Hyperfine quenching of the nsnp ³P₀ level

1. Premises and conventions

Hartree atomic units are used: ħ = mₑ = e = 4πε₀ = 1. The speed of light is 1/α, μ₀/4π = α², the Bohr magneton is 1/2, and the nuclear magneton is μ_N = 1/(2m_p), with the proton mass m_p in electron masses. A rate in atomic units is converted to s⁻¹ by the factor E_h/ħ, where E_h is the hartree.

(a) Electrons. The Hamiltonian H₀ describes the electrons around a fixed spherical nucleus and includes the fine structure. It commutes with the electronic angular momentum J and with parity. The upper level |e⟩ = nsnp ³P₀ has J = 0, odd parity and energy E_e. The lower level |g⟩ = ns² ¹S₀ has J = 0, even parity and energy E_g. The transition frequency is ω = E_e − E_g. The general derivation uses J and parity, and does not assume LS coupling.

(b) Nucleus. The nucleus stays in one level of spin I and definite parity, with substates |M⟩. Its interaction with the electrons is a sum of scalar products of spherical tensors,

H_hf = Σ_K Σ_q (−1)^q N(K)_−q T(K)_q,  K = 1, 2, …  (1)

N(K) acts on the nucleus, and T(K) acts on the electrons and has even parity. K = 1 is the magnetic dipole term and K = 2 the electric quadrupole term. For I > 0 the projection theorem gives the magnetic moment operator as

N(1) = μ = (μ_I/I) Î,  (2)

where Î is the nuclear spin operator and μ_I is the expectation value of μ_z in the state M = I.

The energy of this moment in the electronic field B is −μ·B, so T(1), written T from here on, is −B at the nucleus. For nonrelativistic electrons with g factor 2 and a point nucleus, the orbital currents and the spin moments −s give

T = α² Σ [ l/r³ + (3(s·r̂)r̂ − s)/r³ + (8π/3) s δ³(r) ],  (3)

summed over the electrons. Sections 2 to 7 need no more than that T is a Hermitian vector operator of even parity. The form (3) is used in section 8.

(c) Perturbation. H_hf is treated in first order. The premise is that its matrix elements, and the radiative widths of the levels, are small compared with the separations of e and g from the levels that are mixed into them.

(d) Radiation. The atom is in free space with no external field, and the wavelength is large compared with the atom. The golden rule gives the spontaneous electric dipole rate from a state |i⟩ to the substates |f⟩ of a lower level as

A = (4α³ω³/3) Σ_f Σ_q |⟨f|D_q|i⟩|²,  (4)

where D = −Σ r is the electronic dipole operator, a vector of odd parity.

(e) Reduced matrix elements. Spherical components are X₀ = X_z and X_±1 = ∓(X_x ± iX_y)/√2. The Wigner–Eckart theorem is written with a 3j symbol as

⟨J m|X(K)_q|J′ m′⟩ = (−1)^(J−m) (J K J′; −m q m′) ⟨J||X(K)||J′⟩.  (5)

2. The transition without hyperfine interaction

The 3j symbol in (5) vanishes unless J, K and J′ satisfy the triangle rule. For J = J′ = 0 this requires K = 0. The emission of one photon is described by multipole operators of rank K ≥ 1, so none of them connects e with g. In particular

⟨g|D_q|e⟩ = 0.  (6)

A one-photon amplitude must therefore come from the change that H_hf makes in the states.

3. The perturbed states

The unperturbed states are the products |e⟩|M⟩ and |g⟩|M′⟩. Since J = 0, each has total angular momentum F = I. The triangle rule also gives ⟨e|T(K)|e⟩ = ⟨g|T(K)|g⟩ = 0 for K ≥ 1. Thus H_hf has a zero matrix within each of the two levels. There is no first-order shift of ω, and the product states are correct zeroth-order states in spite of the (2I + 1)-fold degeneracy.

Let u label the other odd electronic levels and v the other even ones, with magnetic quantum number m. Sums over levels include integrals over the continuum. H_hf conserves electronic parity, so first-order perturbation theory gives

|e, M⟩′ = |e⟩|M⟩ − Σ_u,m |u m⟩⟨u m|H_hf|e⟩|M⟩/(E_u − E_e),

|g, M′⟩′ = |g⟩|M′⟩ − Σ_v,m |v m⟩⟨v m|H_hf|g⟩|M′⟩/(E_v − E_g).  (7)

Here ⟨u m|H_hf|e⟩ is an electronic matrix element and is still an operator on the nuclear state. Each correction is orthogonal to its zeroth-order state, so the norm is unchanged in first order.

Take the matrix element of D_q between the two states (7) and call it d_q(M′, M). The zeroth-order term vanishes by (6), and the product of the two corrections is of second order. The first-order terms are

d_q(M′, M) = −Σ_u,m ⟨g|D_q|u m⟩ ⟨M′|⟨u m|H_hf|e⟩|M⟩/(E_u − E_e)
− Σ_v,m ⟨M′|⟨g|H_hf|v m⟩|M⟩ ⟨v m|D_q|e⟩/(E_v − E_g).  (8)

4. Which multipoles contribute

In the first sum of (8), the factor ⟨g|D_q|u m⟩ joins J = 0 to J_u through an operator of rank 1, so it vanishes unless J_u = 1. The factor ⟨u m|T(K)|e⟩ joins J_u to J = 0 through an operator of rank K, so it vanishes unless J_u = K. Both conditions hold together only for K = 1. The same argument applies to the second sum, with J_v in place of J_u.

The quadrupole term and all higher terms of (1) therefore drop out of the first-order electric dipole amplitude. From here on u runs over the odd levels with J = 1, v runs over the even levels with J = 1, and H_hf may be replaced by

μ·T = Σ_q′ (−1)^q′ μ_−q′ T_q′.  (9)

5. The sum over magnetic substates

The 3j symbol with one zero angular momentum is (1 1 0; m −m 0) = (−1)^(1−m)/√3, and a cyclic permutation of its columns leaves it unchanged. For any vector operators X and Y, equation (5) then gives

⟨1 m|Y_q′|0⟩ = δ(m, q′) ⟨1||Y||0⟩/√3,

⟨0|X_q|1 m⟩ = −(−1)^q δ(m, −q) ⟨0||X||1⟩/√3,  (10)

where δ( , ) is the Kronecker symbol. Multiply the two and sum over m:

Σ_m ⟨0|X_q|1 m⟩⟨1 m|Y_q′|0⟩ = −(1/3)(−1)^q δ(q′, −q) ⟨0||X||1⟩⟨1||Y||0⟩.  (11)

The right side keeps its form when q and q′ are exchanged, because it vanishes unless q′ = −q. Equation (11) therefore serves for both sums in (8), with D standing first in one and T standing first in the other.

Insert (9) and (11) into (8). The Kronecker symbol selects μ_q. The phases (−1)^q′ and (−1)^q multiply to 1, and the minus sign of (11) cancels that of (8). The result is

d_q(M′, M) = (1/3)(X_e + X_g) ⟨M′|μ_q|M⟩,  (12)

with the two electronic sums

X_e = Σ_u ⟨g||D||u⟩⟨u||T||e⟩/(E_u − E_e),

X_g = Σ_v ⟨g||T||v⟩⟨v||D||e⟩/(E_v − E_g).  (13)

X_e describes the admixture into the upper level and X_g the admixture into the lower level. Equation (12) says that the induced transition dipole is the nuclear moment operator multiplied by one electronic number.

6. The rate

By (2), the sum over final states in (4) requires the matrix elements of Î. The component q = 0 leaves M unchanged and contributes M². The components q = ±1 lead to M′ = M ± 1 and contribute [I(I + 1) − M(M ± 1)]/2. Their total is

M² + [I(I + 1) − M(M + 1)]/2 + [I(I + 1) − M(M − 1)]/2 = I(I + 1).

Hence

Σ_M′ Σ_q |⟨M′|μ_q|M⟩|² = (μ_I/I)² I(I + 1) = μ_I²(1 + 1/I).  (14)

This does not depend on M, so all substates of the upper level decay at the same rate. Put (12) and (14) into (4). The numerical factor is (4/3)(1/3)² = 4/27, and

A = (4α³ω³/27) μ_I² (1 + 1/I) |X_e + X_g|².  (15)

This is the hyperfine-induced electric dipole rate under premises (a) to (e). If the electronic states are restricted to a space that contains no even level with J = 1, then X_g = 0 and

A = (4α³ω³/27) μ_I² (1 + 1/I) |Σ_u ⟨g||D||u⟩⟨u||T||e⟩/(E_u − E_e)|².  (16)

7. Consequences

Zero nuclear spin. For I = 0 the triangle rule makes every nuclear moment of rank K ≥ 1 vanish. Then H_hf = 0, section 2 applies, and the one-photon rate is zero. Equation (15) was derived for I > 0. With μ_I = g_I μ_N I, where g_I is the nuclear g factor, its nuclear factor becomes g_I² μ_N² I(I + 1), and in this form it covers I = 0 as well.

Quadrupole moment. By section 4 the nuclear quadrupole moment is absent from (15). For I ≥ 1 it does admix levels with J = 2, such as nsnp ³P₂. These reach g through a radiation operator of rank 2 and odd parity, that is, by magnetic quadrupole emission. That is a separate channel and no part of the electric dipole rate A.

Size of the admixture. By (7), (9) and (10), the part of the upper state that lies in level u is

−[⟨u||T||e⟩/(√3 (E_u − E_e))] Σ_q (−1)^q |u q⟩ μ_−q|M⟩.

The states |u q⟩ are orthonormal, so (14) gives its squared norm as

w_u = μ_I²(1 + 1/I) |⟨u||T||e⟩|²/[3(E_u − E_e)²].  (17)

Premise (c) requires w_u ≪ 1. By (4) and (10), level u itself decays to g at the rate

A_u = (4α³ω_u³/9) |⟨g||D||u⟩|²,  ω_u = E_u − E_g.  (18)

If a single level is kept in (16), comparison with (17) and (18) gives A = w_u (ω/ω_u)³ A_u. With several levels the amplitudes are added before squaring, so their relative signs matter.

8. Evaluation for a 2s2p configuration

The model. Take a Be-like ion and restrict the states to the configurations 1s²2s² and 1s²2s2p. The first has the single level g, so X_g = 0 and (16) applies. The closed 1s shell contributes nothing to a vector operator. Within 2s2p take

H₀ = E_T + Δ P₁ + ζ L·s_p.  (19)

E_T is the triplet energy without spin–orbit coupling, P₁ is the projector on the spin singlet, Δ > 0 is the singlet–triplet splitting and ζ > 0 is the spin–orbit constant. L is the orbital angular momentum of the 2p electron, and s_s and s_p are the spins of the 2s and 2p electrons.

Basis. Let |p_a⟩, with a = x, y, z, be the real 2p orbitals. Repeated Cartesian indices are summed, and ε_abc is the Levi-Civita symbol. A product |p_a⟩χ stands for the normalised antisymmetrised state with one electron in 2s, one in p_a, and spin function χ. Define

S = s_s + s_p,  V = s_s − s_p.

Let χ₀ be the singlet and define the triplet functions by χ_a = V_a χ₀. Since S χ₀ = 0, V acts on χ₀ as the Pauli vector σ of the 2s electron, and V_a V_b χ₀ = (1/2)(σ_a σ_b + σ_b σ_a)χ₀ = δ_ab χ₀. Both |p_a⟩ and χ_a transform as vectors. The working rules are therefore

L_a|p_b⟩ = i ε_abc|p_c⟩,  S_a χ_b = i ε_abc χ_c,  V_a χ₀ = χ_a,  V_a χ_b = δ_ab χ₀.  (20)

The scalar product of the orbital and spin vectors has J = 0, and their vector product has J = 1. The ³P₀ state and the m = 0 states of ³P₁ and ¹P₁, labelled by multiplicity, are

|e⟩ = |p_a⟩χ_a/√3,  |3⟩ = (i/√2) ε_zab|p_a⟩χ_b,  |1⟩ = |p_z⟩χ₀.  (21)

Energy matrix. Write L·s_p = (L·S − L·V)/2. In a triplet, L·S = [J(J + 1) − 4]/2, which is −2 for J = 0 and −1 for J = 1. In the singlet it is zero. The rules (20) give L·V|e⟩ = 0, L·V|1⟩ = √2|3⟩ and L·V|3⟩ = √2|1⟩. Thus E_e = E_T − ζ, and in the basis |3⟩, |1⟩ the matrix G of H₀ − E_e has the elements

G₃₃ = ζ/2,  G₁₁ = Δ + ζ,  G₃₁ = G₁₃ = −ζ/√2.  (22)

Its determinant is (ζ/2)(Δ + ζ) − ζ²/2 = ζΔ/2. The singlet row of the inverse is

(G⁻¹)₁₃ = √2/Δ,  (G⁻¹)₁₁ = 1/Δ.  (23)

Hyperfine matrix elements. In (3) the 2s electron contributes through the contact term, since its orbital moment and the angular average of its dipolar field vanish. The 2p electron has no density at the nucleus and contributes through the other two terms. Define

B_s = (8π/3) α² |ψ_2s(0)|²,  B_p = α² ⟨r⁻³⟩_2p,  Q_aj = 3r̂_a r̂_j − δ_aj.

Then

T_z = B_s (S_z + V_z)/2 + B_p [L_z + Q_zj (S_j − V_j)/2].  (24)

The angular part of |p_a⟩ is √(3/4π) r̂_a. The spherical average of r̂_a r̂_j r̂_b r̂_c is (δ_aj δ_bc + δ_ab δ_jc + δ_ac δ_jb)/15. It follows that

⟨p_b|Q_aj|p_c⟩ = (3/5)(δ_ab δ_jc + δ_ac δ_jb) − (2/5) δ_aj δ_bc.  (25)

Apply each operator of (24) to |e⟩, using (20), (21) and (25):

S_z|e⟩ = √(2/3)|3⟩,
L_z|e⟩ = −√(2/3)|3⟩,
V_z|e⟩ = |1⟩/√3,
Q_zj S_j|e⟩ = (0 − 3/5 − 2/5)√(2/3)|3⟩ = −√(2/3)|3⟩,
Q_zj V_j|e⟩ = (9/5 + 3/5 − 2/5)|1⟩/√3 = (2/√3)|1⟩.

The three numbers in each bracket come from the three terms of (25) in order. Collecting terms gives T_z|e⟩ = t₃|3⟩ + t₁|1⟩, with

t₃ = (B_s − 3B_p)/√6,  t₁ = (B_s − 2B_p)/(2√3).  (26)

Dipole matrix elements. D does not act on spin, so ⟨g|D_z|3⟩ = 0. The spatial function of |1⟩ is the symmetric combination of 2s and p_z, with normalisation 1/√2, and the two electrons contribute equally. Hence

d = ⟨g|D_z|1⟩ = −√2 ⟨2s|z|p_z⟩.  (27)

The sum over levels. By (11) with q = q′ = 0, a product of reduced elements in X_e is −3 times the product of the z components. The sum of |u 0⟩⟨u 0|/(E_u − E_e) over the two J = 1 levels is the spectral form of G⁻¹. With (23) and (26),

X_e = −3d (√2 t₃ + t₁)/Δ = −(√3/2) d (3B_s − 8B_p)/Δ.  (28)

The spin–orbit constant has cancelled. It still enters the condition w_u ≪ 1, because the product of the two energy denominators is the determinant ζΔ/2.

Radial integrals. Take hydrogenic orbitals with a common effective charge Z*:

R_2s = (Z*³/2)^(1/2) (1 − Z*r/2) exp(−Z*r/2),

R_2p = (Z*⁵/24)^(1/2) r exp(−Z*r/2).

Then |ψ_2s(0)|² = R_2s(0)²/4π = Z*³/8π. The integral of r^k exp(−Z*r) from 0 to ∞ is k!/Z*^(k+1), which gives

⟨r⁻³⟩_2p = Z*³/24,  ∫ R_2s R_2p r³ dr = (24 − 60)/(√48 Z*) = −3√3/Z*.

The angular factor in ⟨2s|z|p_z⟩ is 1/√3. Therefore

B_s = α²Z*³/3,  B_p = α²Z*³/24,  d = 3√2/Z*.  (29)

Now 3B_s − 8B_p = (2/3)α²Z*³, and (28) and (16) become

X_e = −√6 α²Z*²/Δ,  (30)

A = (8/9) α⁷ Z*⁴ ω³ μ_I² (1 + 1/I)/Δ².  (31)

The separate levels. The eigenvalues of G are the two denominators,

Δ_± = (1/2)[Δ + 3ζ/2 ± √((Δ + ζ/2)² + 2ζ²)].  (32)

The lower level, labelled ³P₁, has the eigenvector cos θ|3⟩ + sin θ|1⟩. The upper level, labelled ¹P₁, has the eigenvector −sin θ|3⟩ + cos θ|1⟩. The angle obeys tan 2θ = √2 ζ/(Δ + ζ/2), with 0 < θ < π/4. By (10) the reduced elements are

³P₁: ⟨g||D||u⟩ = −√3 d sin θ,  ⟨u||T||e⟩ = √3 (t₃ cos θ + t₁ sin θ),

¹P₁: ⟨g||D||u⟩ = −√3 d cos θ,  ⟨u||T||e⟩ = √3 (t₁ cos θ − t₃ sin θ).  (33)

9. Numerical illustration: a model of Be-like ⁴⁷Ti¹⁸⁺

The nuclear charge is Z = 22. The following round values are assumed parameters, and the results belong to the model they define:

nuclear spin I = 2.5;
nuclear moment μ_I = −0.8 μ_N;
screening of 2 charge units by the 1s shell, so that Z* = 20;
transition energy ω = 36 eV;
singlet–triplet splitting Δ = 32 eV;
spin–orbit constant ζ = 5 eV.

In atomic units these give ω = 1.323, Δ = 1.176 and μ_I = −2.18 × 10⁻⁴. Equation (29) gives B_s = 0.142, B_p = 0.0178 and d = 0.212. Equation (26) gives t₃ = 0.0362 and t₁ = 0.0307. The mixing angle is θ = 0.101 rad.

Equations (17), (18), (32) and (33) give the following values, in atomic units unless a unit is shown.

Level ³P₁:
E_u − E_e = 2.14 eV
⟨g||D||u⟩ = −0.0371
⟨u||T||e⟩ = 0.0678
term in X_e = −0.0319
weight w_u = 1.64 × 10⁻⁸
ratio of width to separation, A_u/(E_u − E_e) = 8.3 × 10⁻⁹

Level ¹P₁:
E_u − E_e = 37.4 eV
⟨g||D||u⟩ = −0.366
⟨u||T||e⟩ = 0.0466
term in X_e = −0.0124
weight w_u = 2.56 × 10⁻¹¹
ratio of width to separation, A_u/(E_u − E_e) = 3.3 × 10⁻⁷

The weights and the width ratios are far below 1, as premise (c) requires. The two terms have the same sign and add to X_e = −0.0444, in agreement with (30). They interfere constructively: the ³P₁ term taken alone would give 52 percent of the rate.

How does the division of the rate between the two levels depend on the spin–orbit constant? The figure shows the rate (16) and its three parts, the square of each term and their interference, against ζ, with Δ = 32 eV, ω = 36 eV, Z* and the nuclear parameters held fixed. As ζ grows, the ³P₁ part rises while the ¹P₁ part and the interference fall, but their sum A stays constant, because ζ cancels in (28).

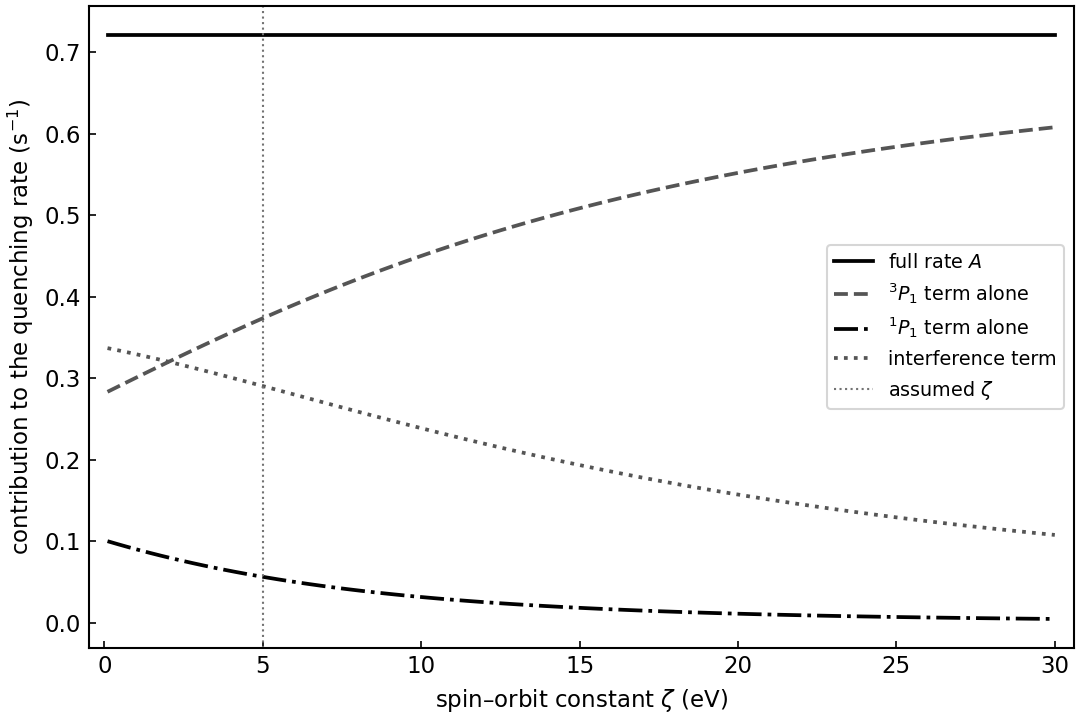

With 1 + 1/I = 1.4, equation (16), or equivalently (31), gives the quenching rate of the model's 2s2p ³P₀ level as 1.74 × 10⁻¹⁷ atomic units, that is,

A = 0.72 s⁻¹.

The lifetime against this decay is 1/A = 1.4 s.